# Becke 88 exchange and the tail of the hydrogen atom

Far from a hydrogen nucleus the Fock exchange energy per electron falls off as $-1/(2r)$. The Becke 88 (B88) functional reproduces this law through one constant in its denominator, which two independent routes show to be 6. At each **Predict**, write down your answer before reading on.

## Conventions

We use Hartree atomic units. The symbol $n\equiv n_\sigma$ is the density of one spin and $w$ is its exchange energy per volume, so $E_x$ is the sum over spins of $\int w\,d^3r$. The notation $f_1\sim f_2$ means $f_1/f_2\to1$.

The reference is the Fock energy density

$$w^{F}(\mathbf r)=-\frac12\int\frac{\left|\sum_i\phi_i(\mathbf r)\phi_i^*(\mathbf r')\right|^2}{|\mathbf r-\mathbf r'|}\,d^3r', \tag{1}$$

where the sum runs over the occupied orbitals of that spin. With one occupied orbital the numerator is $n(\mathbf r)n(\mathbf r')$, and

$$w^{F}=-\tfrac12\,n\,v,\qquad v(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'. \tag{2}$$

The hydrogen ground state has $n=e^{-2r}/\pi$ for one spin and no density for the other.

A generalized gradient approximation (GGA) for exchange has the form

$$w=-n^{4/3}\,[A+g(x)],\qquad x=\frac{|\nabla n|}{n^{4/3}},\qquad A=\frac32\left(\frac{3}{4\pi}\right)^{1/3}, \tag{3}$$

in which $A$ gives the local density approximation. We call $w_g=-n^{4/3}g(x)$ the gradient term. The B88 form is

$$g(x)=\frac{\beta x^2}{1+c\,\beta x\operatorname{arcsinh}x}, \tag{4}$$

with $\beta>0$ and with $c>0$ still to be found.

> **Predict.** Can the local term supply an energy per electron proportional to $1/r$ in an exponential tail?

It cannot. Its energy per electron is $-An^{1/3}$, which decays exponentially, so the gradient term must carry the whole $1/r$ law.

## Route 1: substitute the density and take the limit

### The target, from the shell theorem

By Newton's shell theorem, charge inside the radius $r$ acts as if it sat at the origin, and a shell at $r'>r$ contributes its charge divided by $r'$. For hydrogen,

$$v=\frac4r\int_0^r r'^2e^{-2r'}dr'+4\int_r^\infty r'e^{-2r'}dr'.$$

The first term equals $[1-(1+2r+2r^2)e^{-2r}]/r$ and the second equals $(1+2r)e^{-2r}$. Adding them,

$$v=\frac1r-\left(1+\frac1r\right)e^{-2r},\qquad\text{so}\qquad w^F\sim-\frac{n}{2r}. \tag{5}$$

### The reduced gradient in the tail

Take any positive, differentiable, spherical density whose local decay rate $k(r)=-n'/n$ tends to a constant $a>0$. This includes $n=Nr^pe^{-ar}$, for which $k=a-p/r$. Hydrogen has $p=0$ and $a=2$.

> **Predict.** Both $n$ and $|\nabla n|$ vanish at large $r$. Does $x$ go to zero, to a constant or to infinity?

It goes to infinity. Where $k>0$ we have $|\nabla n|=kn$, so $x=k\,n^{-1/3}$. L'Hôpital's rule gives $(\ln n)/r\to-a$, and therefore

$$\frac{\ln x}{r}=\frac{\ln k}{r}-\frac{\ln n}{3r}\to\frac a3 .$$

Since $\operatorname{arcsinh}x=\ln\left(x+\sqrt{1+x^2}\right)\sim\ln x$, it follows that $\operatorname{arcsinh}x\sim ar/3$. The logarithm of the reduced gradient thus measures the distance from the nucleus, although $r$ appears nowhere in the functional.

### The limit

Insert $n^{1/3}=k/x$ into $w_g/n=-n^{1/3}g$, and divide the numerator and denominator of (4) by $\beta x$:

$$\frac{w_g}{n}=-\frac{k}{\dfrac{1}{\beta x}+c\operatorname{arcsinh}x}. \tag{6}$$

> **Predict.** Which of $a$, $\beta$ and $c$ survive in the limit of $r\,w_g/n$?

The constant $c$ survives and the other two drop out. The term containing $\beta$ vanishes as $x$ grows, and the $a$ in the numerator cancels the $a$ from the logarithm:

$$\frac{r\,w_g}{n}\to-\frac{a}{c\,a/3}=-\frac3c .$$

Matching the limit $-1/2$ required by (5) gives

$$c=6,\qquad w_g\sim-\frac{n}{2r}\quad\text{for all }a>0,\ \beta>0. \tag{7}$$

The 6 is the product of the 3 in $n^{-1/3}$ and the 2 in the Fock prefactor $1/2$.

## Route 2: find the function from a differential equation

This route uses no result of Route 1 and treats $g$ as unknown, apart from being positive and differentiable for $x>0$.

### A slope condition, from Gauss's law

Associate with an energy density $w$ the length

$$\ell(r)=-\frac{n}{2w}.$$

For a single normalized orbital with spherical density, (2) gives $\ell^F=1/v$. Let $Q(r)$ be the number of electrons inside the radius $r$. Gauss's law states that $v'=-Q/r^2$, with $Q\to1$ and $v\to0$ at infinity.

> **Predict.** What is the slope of $\ell^F$ at large $r$?

It tends to one. L'Hôpital's rule applied to $v/(1/r)$ gives $\lim rv=\lim Q=1$, and then

$$\frac{d\ell^F}{dr}=-\frac{v'}{v^2}=\frac{Q}{(rv)^2}\to1. \tag{8}$$

We require the same limiting slope of the length $\ell_g=-n/(2w_g)$ that belongs to the gradient term.

### The equation for the unknown function

For a pure exponential $n=Ne^{-ar}$, the definition of $x$ gives

$$n^{1/3}=\frac ax,\qquad \frac{dx}{dr}=\frac{a}{3}\,x .$$

Introduce $h(x)=x/g(x)$. Then

$$\ell_g=\frac{1}{2n^{1/3}g}=\frac{h(x)}{2a}. \tag{9}$$

> **Predict.** Differentiate (9) with respect to $r$. Can a single function $h$ serve for every decay rate?

It can, because the chain rule removes $a$:

$$\frac{d\ell_g}{dr}=\frac{h'(x)}{2a}\cdot\frac{ax}{3}=\frac{x\,h'(x)}{6}.$$

As $r\to\infty$, $x$ grows without bound, so the slope condition becomes

$$x\,h'(x)\to6\qquad(x\to\infty). \tag{10}$$

In the variable $t=\ln x$ this reads $dh/dt\to6$, which integrates to $h\sim6t$. Every gradient term that meets the slope condition therefore obeys

$$g(x)\sim\frac{x}{6\ln x}. \tag{11}$$

### Completing the function

Require in addition that $g\sim\beta x^2$ as $x\to0$, that is, $h\sim1/(\beta x)$.

> **Predict.** What can be added to $1/(\beta x)$ that grows like a logarithm, keeps $h$ positive and makes $g$ an even function?

One choice is a positive multiple of $\operatorname{arcsinh}x$. It is positive for $x>0$, so $g$ has no pole, and it is odd, so $g=x/h$ is even. With it,

$$h=\frac1{\beta x}+c\operatorname{arcsinh}x,\qquad x\,h'=-\frac{1}{\beta x}+\frac{c\,x}{\sqrt{1+x^2}}\to c .$$

Condition (10) gives $c=6$ for every $\beta$, and $x/h$ is the B88 function (4). Finally, $d\ell_g/dr\to1$ implies $\ell_g/r\to1$ by L'Hôpital's rule. This is $w_g\sim-n/(2r)$, the result (7) again.

## Small and large gradients

For an unpolarized system with total density $n_{\rm tot}=2n$, define

$$s=\frac{|\nabla n_{\rm tot}|}{2(3\pi^2)^{1/3}n_{\rm tot}^{4/3}}=\frac xb,\qquad b=2(6\pi^2)^{1/3}.$$

The enhancement factor, the ratio of $w$ to its local part, is $F_x(s)=1+g(bs)/A$.

> **Predict.** Which end of $F_x(s)$ is controlled by $\beta$, and which by the 6?

At small $x$, $\operatorname{arcsinh}x=x+O(x^3)$ gives $g=\beta x^2-6\beta^2x^4+O(x^6)$. The 6 first enters at fourth order, and

$$F_x=1+\mu s^2+O(s^4),\qquad \mu=\frac{\beta b^2}{A}.$$

We take the assumed value $\beta$ = 0.0042, the one that defines B88. With $A$ = 0.9305 and $b$ = 7.796, it gives $\mu$ = 0.2743.

At large $s$, (11) applies and $\beta$ drops out. Since $b/A=\tfrac43(8\pi^3)^{1/3}=8\pi/3$,

$$F_x\sim\frac{b}{6A}\,\frac{s}{\ln s}=\frac{4\pi}{9}\,\frac{s}{\ln s},$$

which is unbounded. The tail law forces this: a bound $F_x\le M$ would give $|w|/n\le MAn^{1/3}$, which decays exponentially.

## The approach to the limit in hydrogen

For hydrogen $x=2\pi^{1/3}e^{2r/3}$, so $\tfrac32\ln 2x=r+r_0$ with $r_0=\tfrac32\ln(4\pi^{1/3})$, or 2.65 bohr. Equation (9) with $a=2$ becomes

$$\ell_g=r+r_0+\delta,\qquad \delta=\frac{1}{4\beta x}+\frac32\left(\operatorname{arcsinh}x-\ln2x\right).$$

Both parts of $\delta$ are positive and decay exponentially with $r$.

> **Predict.** The Fock density (5) approaches $-n/(2r)$ with an exponentially small relative correction. Does B88?

It does not. The ratio of $w_g$ to $-n/(2r)$ is $r/(r+r_0+\delta)$, which falls short of one by an amount asymptotic to $r_0/r$. The table lists each energy density divided by $-n/(2r)$.

| $r$ (bohr) | Fock | Local term | Gradient term | B88 total |
|---|---|---|---|---|
| 2 | 0.945 | 0.670 | 0.200 | 0.870 |
| 5 | 1.000 | 0.227 | 0.597 | 0.824 |
| 10 | 1.000 | 0.016 | 0.789 | 0.805 |
| 50 | 1.000 | 0 | 0.950 | 0.950 |

The ratio for the gradient term reaches 0.99 at $r$ = 263 bohr.

Each energy density divided by $-n/(2r)$ is plotted for hydrogen against $r$ on a logarithmic axis, with $c=6$ and $\beta$ = 0.0042. The Fock ratio settles at one within a few bohr, whereas the B88 total passes through a dip as the local term dies away and the gradient term takes over. Beyond the dip, B88 follows $r/(r+r_0)$ and climbs only slowly toward one.

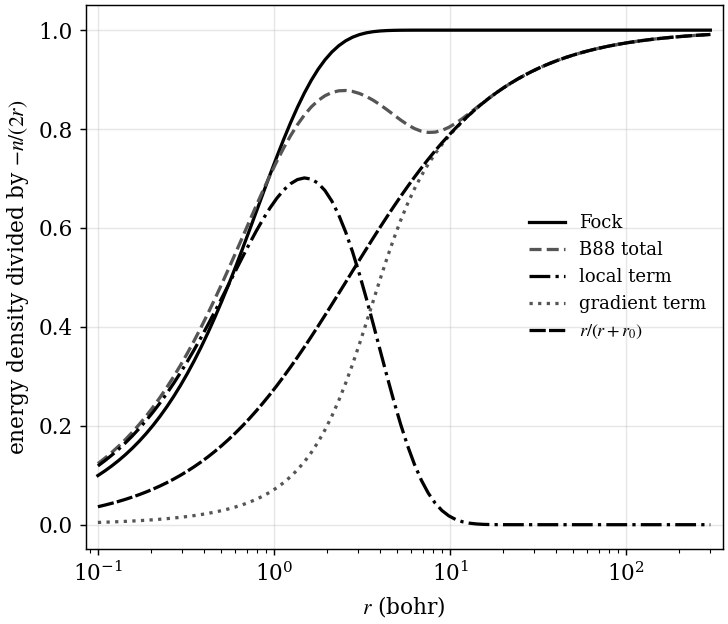

## What each route assumes

**Both routes** take a spherical density, derive the reference for one occupied orbital, and adopt (1) as the definition of the energy density. That definition is a premise. For hydrogen, adding $\eta\nabla^2n$ to $w$, with $\eta$ constant, leaves $E_x$ unchanged because the Laplacian integrates to zero, yet it adds $\eta(4-4/r)$ to $w/n$. The target $-1/(2r)$, and with it the 6, belongs to the convention (1).

**Route 1** assumes the form (4), takes its target from the hydrogen orbital, and needs $-n'/n\to a>0$. It therefore covers exponential tails with power-law prefactors. It fixes a constant within a given function and makes no claim about other functions.

**Route 2** assumes a pure exponential and a positive, differentiable $g$, and it imposes a condition on the slope. That condition is stronger than $\ell_g/r\to1$: the function $r+\sin r$ has the right ratio but no limiting slope. In return the route derives the growth law (11) without assuming (4). The quadratic start and the $\operatorname{arcsinh}$ are additional choices, since $\operatorname{arcsinh}\lambda x$ satisfies (10) with $c=6$ for any $\lambda>0$. Neither route determines $\beta$, and so neither determines $\mu$.

> **Predict.** Drop the exponential premise and take a one-electron Gaussian density, $n\propto e^{-ar^2}$. What does B88 give?

Now $k=2ar$ and $\operatorname{arcsinh}x\sim ar^2/3$, so (6) with $c=6$ gives $w_g/n\sim-1/r$. The Gauss's law argument still gives $w^F/n\sim-1/(2r)$. For a Gaussian tail B88 is therefore asymptotically twice the Fock energy density, and the match obtained with $c=6$ rests on the exponential decay.